A point charge attracts a massless electron in a two-dimensional sheet, with strength $\beta$. To compute the scattering, flatten the $1/r$ potential inside a core of radius $r_0$, solve for the factor $S$ that multiplies the outgoing wave, then shrink $r_0$ tenfold and repeat until $S$ settles. This is a one-electron model without screening. In panel (b), read the height of each curve at $n=6$ and $n=16$.

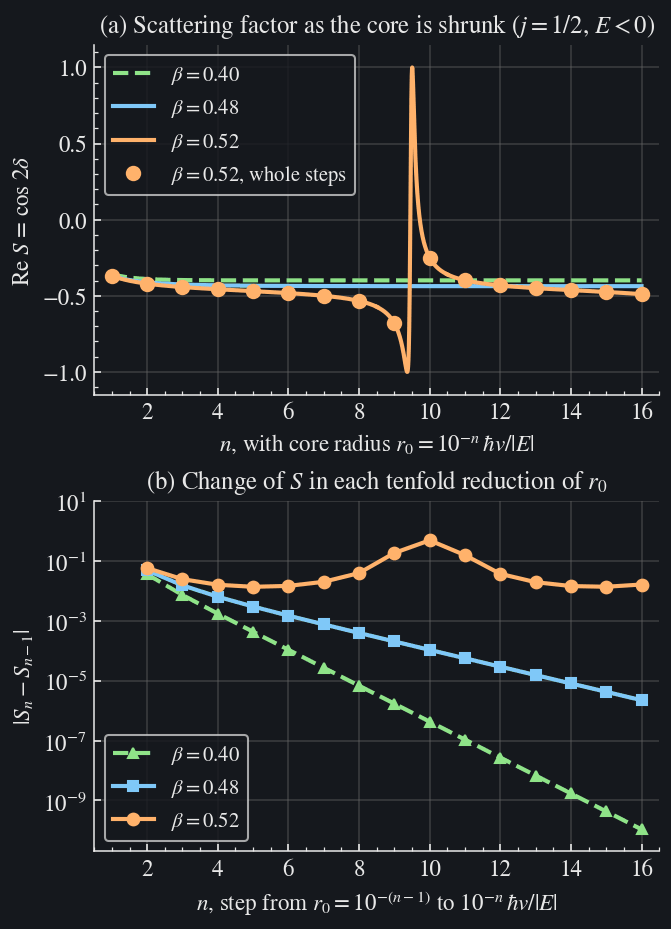

Read as powers of ten, to about ±0.1:

| $\beta$ | $\log_{10}$ of change, $n=6$ | $\log_{10}$ of change, $n=16$ | average drop per step |
|---|---:|---:|---:|
| 0.40 | −4.0 | −10.0 | 0.60 |
| 0.48 | −2.8 | −5.7 | 0.29 |
| 0.52 | −1.8 | −1.8 | 0.0 |

The last column measures an exponent. Near the charge, the waves behave as $r^{\pm\gamma}$ with $\gamma=\sqrt{1/4-\beta^2}$, and the core's influence fades as $r_0^{2\gamma}$. The formula gives $2\gamma=0.60$ and $0.28$, matching the first two rows.

The drop also tells you how much error remains when you stop. For $\beta=0.40$, each change is about a quarter of the one before, so all later changes add up to a third of the last. For $\beta=0.48$, each is about half the one before, and the later changes together are about as large as the last.

For $\beta=0.52$, $\gamma$ is imaginary: the powers become oscillations in $\ln r_0$, and $S$ has no limit. Yet a stopping rule of "change below 0.02" would accept this run at $n=4$. Follow the orange curve from there to its peak and read the change: one step now moves $S$ by more than twenty times the tolerance.

So test the slope as well as the size. A steady downward line over many steps supports convergence; a small change on a curve that has flattened does not.